Flicker noise left after offset calibration of a DRAM sense amplifier

Offset calibration stores the input-referred error of a sense pair and subtracts it when the pair later senses a bit line. A constant offset cancels. Flicker noise changes between the two operations, and the part that has changed remains as a random error. Its variance is derived here for a noise spectrum K/f and for calibration and sensing windows of one-pole form. The result for a delay T much longer than the window time constant τ is

σ² ≃ 2 · K [ln(T/τ) + γ],

where γ = 0.5772 is Euler's constant.

1. Premises and conventions

The differential input-referred error of the sense pair is v(t) = V₀ + n(t). Here V₀ is a constant offset and n(t) is a real noise voltage of zero mean.

The noise has the one-sided power spectral density

S(f) = K/f for f > 0.

One-sided means that the variance in a frequency band is the integral of S over positive frequencies in that band. Since S has the unit V²/Hz, K has the unit V². The two-sided density of the same noise is K/(2|f|).

The integral of K/f diverges at both ends. The spectrum is therefore first restricted to f₁ < f < f₂, which makes n(t) a stationary process of finite variance. The limits f₁ → 0 and f₂ → ∞ are taken after the error variance has been formed.

Calibration ends at time 0 and sensing ends at time T. Each operation weights the earlier input with

h(s) = (1/τ) exp(−s/τ), s ≥ 0,

where s is the time before the end of that operation. The integral of h over s is 1. Both operations are linear up to the decision, have the same τ, and add no noise of their own. The stored calibration value does not drift.

2. The error as a difference of two weighted values

The calibration stores

c = ∫₀^∞ h(s) v(−s) ds.

With no bit-line signal, the sensing operation forms the same weighted value at time T and subtracts c. The remaining error is

e = ∫₀^∞ h(s) [v(T − s) − v(−s)] ds = ∫₀^∞ h(s) [n(T − s) − n(−s)] ds.

The offset V₀ has dropped out because it appears in both terms. A bit-line signal adds to the decision variable by linearity and leaves e unchanged.

To find the variance of e, consider a noise component exp(i2πft). The window multiplies it by

H(f) = ∫₀^∞ h(s) exp(−i2πfs) ds = 1/(1 + i2πfτ).

Subtracting the value at time 0 from the value at time T gives the further factor exp(i2πfT) − 1. The squared magnitudes of the two factors are

|H(f)|² = 1/[1 + (2πfτ)²],

|exp(i2πfT) − 1|² = 2[1 − cos(2πfT)].

Components of a stationary process at different frequencies are uncorrelated, so their contributions to the variance add:

σ² = ∫ (K/f) · 2[1 − cos(2πfT)] / [1 + (2πfτ)²] df, (1)

with the integral taken from f₁ to f₂.

3. Removal of the frequency limits

At low frequency, 1 − cos z ≤ z²/2. The integrand of (1) is then at most K(2πT)² f. The band from 0 to f₁ would therefore contribute no more than

K (2πf₁T)²/2,

which vanishes as f₁ → 0.

At high frequency, 1 − cos z ≤ 2 and the denominator exceeds (2πfτ)². The band above f₂ would contribute no more than

K/[2(πf₂τ)²],

which vanishes as f₂ → ∞. Equation (1) thus has a finite limit when its integration range becomes 0 to ∞.

The subtraction is needed for this limit. A single weighted noise value has the variance

∫ (K/f)/[1 + (2πfτ)²] df = (K/2) ln[1 + 1/(2πf₁τ)²]

when f₂ → ∞, and this grows without bound as f₁ → 0. The difference of two such values stays finite because a component much slower than 1/T takes nearly the same value in both windows.

4. Reduction to one dimensionless integral

Set x = 2πfτ and r = T/τ. Then df/f = dx/x and 2πfT = rx, so that

σ² = 2 · K J(r), (2)

J(r) = ∫₀^∞ (1 − cos rx) / [x(1 + x²)] dx. (3)

The noise strength enters as the factor K. The two times enter through their ratio r.

5. Evaluation of the integral

The one-pole factor can be written as an integral over an exponential:

1/(1 + x²) = ∫₀^∞ exp(−u) cos(ux) du. (4)

This is the real part of ∫₀^∞ exp(−u + iux) du = 1/(1 − ix).

Let J_X(r) be the integral (3) with its upper limit replaced by a finite X ≥ 1. Insert (4). For 0 < x < X the factor (1 − cos rx)/x is at most r²x/2, so the double integral over x and u converges absolutely and its order may be exchanged:

J_X(r) = ∫₀^∞ exp(−u) L_X(u) du,

L_X(u) = ∫₀^X (1 − cos rx) cos(ux)/x dx.

The product of cosines is expanded as

(1 − cos rx) cos ux = cos ux − ½ cos[(r + u)x] − ½ cos(|r − u|x).

The right-hand side is half the sum of two differences, cos ux − cos[(r + u)x] and cos ux − cos(|r − u|x). Each difference leads to an integral of the type

D = ∫₀^X (cos ax − cos bx)/x dx, with a, b > 0.

To evaluate D, start the integration at ε > 0 and substitute z = ax in the first term and z = bx in the second. The common part of the two ranges cancels, which leaves

∫ from aε to bε of (cos z)/z dz − ∫ from aX to bX of (cos z)/z dz.

As ε → 0, cos z tends to 1 in the first integral, whose value tends to ln(b/a). With the cosine integral Ci(y) = −∫_y^∞ (cos z)/z dz, the result is

D = ln(b/a) + Ci(aX) − Ci(bX). (5)

Applying (5) to both differences gives, for u different from 0 and r,

L_X(u) = ½ ln(|r² − u²|/u²) + Ci(uX) − ½ Ci[(r + u)X] − ½ Ci(|r − u|X).

It remains to let X → ∞. One integration by parts shows that |Ci(y)| ≤ 2/y, so each Ci term vanishes in the limit at fixed u. The limit may be taken under the integral over u if the terms have an integrable bound independent of X. For y ≥ 1 the inequality gives |Ci(y)| ≤ 2. For y < 1, adding the integral of 1/z from y to 1 gives |Ci(y)| ≤ 2 + |ln y|. Moreover, if aX < 1 and X ≥ 1, then |ln(aX)| ≤ |ln a|. In every case

|Ci(aX)| ≤ 2 + |ln a|.

With a equal to u, r + u or |r − u|, this bound multiplied by exp(−u) is integrable, since a logarithmic singularity is integrable. By the dominated convergence theorem,

J(r) = ½ ∫₀^∞ exp(−u) ln(|r² − u²|/u²) du. (6)

The logarithm separates into three parts:

½ ln(|r² − u²|/u²) = ln r − ln u + ½ ln|1 − u²/r²|.

The weight exp(−u) integrates to 1, so the first part gives ln r. For the second, differentiate Γ(p) = ∫₀^∞ u^(p−1) exp(−u) du at p = 1:

∫₀^∞ exp(−u) ln u du = Γ′(1) = −γ.

Therefore

J(r) = ln r + γ + δ(r), (7)

δ(r) = ½ ∫₀^∞ exp(−u) ln|1 − u²/r²| du. (8)

Equation (7) holds for every r > 0 under the premises of Section 1. No long-delay approximation has been made up to this point.

6. The long-delay limit

The remainder δ(r) must be shown to vanish for large r. Split the integral (8) at u = r/2.

In the lower range put q = u²/r², so that q ≤ 1/4. There

0 ≤ −ln(1 − q) ≤ q/(1 − q) ≤ 4q/3.

Because ∫₀^∞ u² exp(−u) du = 2, this range contributes to δ at most 4/(3r²) in magnitude.

In the upper range put u = rw. For r ≥ 1 and w ≥ ½,

exp(−rw) ≤ exp(−r/2) exp[−(w − ½)].

The contribution is then at most ½ B r exp(−r/2) in magnitude, where

B = ∫ from ½ to ∞ of exp[−(w − ½)] |ln|1 − w²|| dw.

B is finite, since the singularity at w = 1 is logarithmic and the exponential controls large w. Both contributions vanish as r → ∞, hence δ(r) → 0.

The same split gives the leading correction. Multiply δ by r². The upper-range part still vanishes. In the lower range, r² ln(1 − u²/r²) tends to −u² at fixed u and is bounded in magnitude by 4u²/3. Dominated convergence gives

r² δ(r) → −½ ∫₀^∞ u² exp(−u) du = −1. (9)

Thus δ(r) approaches −1/r² = −(τ/T)². Substituting (7) into (2) and dropping δ yields the stated law:

σ² ≃ 2 · K [ln(T/τ) + γ], T ≫ τ. (10)

7. A closed form for any delay

For numerical use, δ can be expressed by the exponential integral Ei(y) = −P∫ from −y to ∞ of exp(−z)/z dz, where P denotes the principal value, needed when y > 0.

Write ln|1 − u²/r²| = ln(1 + u/r) + ln|1 − u/r| and integrate each part by parts. The first gives

∫₀^∞ exp(−u) ln(1 + u/r) du = ∫₀^∞ exp(−u)/(u + r) du = −exp(r) Ei(−r),

where the last step uses z = u + r.

For the second part, exclude the interval from r − ε to r + ε. The boundary terms at its ends combine to

[exp(−r − ε) − exp(−r + ε)] ln(ε/r),

which vanishes as ε → 0 because the bracket is proportional to ε for small ε. With z = u − r,

∫₀^∞ exp(−u) ln|1 − u/r| du = P∫₀^∞ exp(−u)/(u − r) du = −exp(−r) Ei(r).

Half the sum of the two parts is

δ(r) = −½ [exp(r) Ei(−r) + exp(−r) Ei(r)]. (11)

Equations (2), (7) and (11) give the error variance for any ratio T/τ within the model.

8. Dependence on delay

Differentiate (3) with respect to r under the integral sign. This is allowed because the derivative of the integrand is bounded in magnitude by the integrable function 1/(1 + x²):

J′(r) = ∫₀^∞ sin(rx)/(1 + x²) dx.

Divide the range into half-periods of the sine. Their contributions alternate in sign, begin with a positive one and decrease in magnitude, because 1/(1 + x²) decreases. Their sum is positive. The error variance therefore increases with delay at every T > 0.

The rate of increase for long delays follows from (10). If T is multiplied by a factor g > 1 at fixed τ, the variance changes by

Δσ² ≃ 2 · K ln g. (12)

A tenfold delay adds 4.61 K, whatever the starting delay, provided that T ≫ τ. This is the logarithmic growth.

9. Dependence on the area of the pair

Consider N identical sense pairs connected in parallel. Each has transconductance G and an independent input noise n_j(t) with spectrum K_u/f. For a common differential input v, the summed output current is

G Σ_j (v + n_j) = N G [v + (1/N) Σ_j n_j].

The input-referred noise of the combination is the average of the n_j. The N independent spectra add and the factor 1/N is squared, so the average has the spectrum

N (K_u/f)/N² = (K_u/N)/f.

The combined pair has N times the gate area of one unit and a flicker coefficient smaller by the factor N. Conversely, one unit taken from a combination of ten has one tenth of its area and a tenfold larger K. At equal T and τ, equation (2) then gives a tenfold larger error variance and an rms error larger by √10.

10. Numerical illustration: a small-area sense pair

Take a model reference pair made of ten parallel units, with an assumed flicker coefficient K_ref = 10⁻⁹ V². The small-area pair is one of these units, so its coefficient is K = 10 K_ref = 1.00 × 10⁻⁸ V². Both pairs have an assumed window time constant τ = 1 ns. The delay from calibration to sensing is T = 100 ns.

The delay ratio is r = 100, and the bracket in (10) is

ln(T/τ) + γ = 5.182.

The correction from (11) is δ = −1.0 × 10⁻⁴, whose magnitude is less than one thousandth of the bracket. The long-delay law therefore applies to this example.

The rms error of the small-area pair is

σ = √(2 · K × 5.182) = 0.322 mV.

For the reference pair the same formula gives 0.102 mV. If the delay of the small pair is increased tenfold, to 1000 ns, its rms error rises to 0.387 mV. The tenfold increase in delay thus raises the rms error by a factor of 1.20, whereas the tenfold increase in K raises it by 3.16.

One can also ask how short the delay of the small pair must be for its error to equal that of the reference pair at T = 100 ns. By (2), the new ratio r* must satisfy

J(r*) = J(r)/10.

Since J increases with r, there is at most one solution. Equations (7) and (11) give r* = 0.987, or a delay of 0.987 ns. This delay is shorter than the window time constant, so the full expression (7) is needed in place of (10). In this model, compensating for the tenfold larger K by an earlier sensing operation requires the delay to be cut by a factor of 101.

The rms error σ is plotted against the delay T for both pairs, with τ = 1 ns, K = 1.00 × 10⁻⁸ V² for the small pair and K_ref = 10⁻⁹ V² for the reference pair. For the small pair, the long-delay law merges with the full result at long delays and departs from it when T is comparable with τ. The two marked lines meet on the full curve of the small pair, at the delay where its error has fallen to that of the reference pair at T = 100 ns.

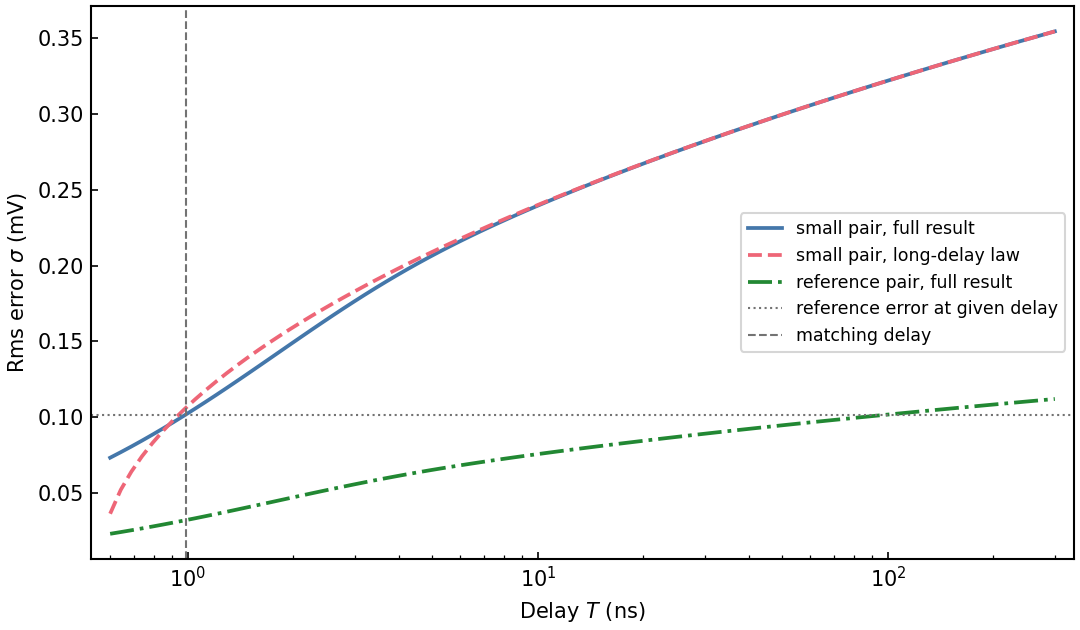

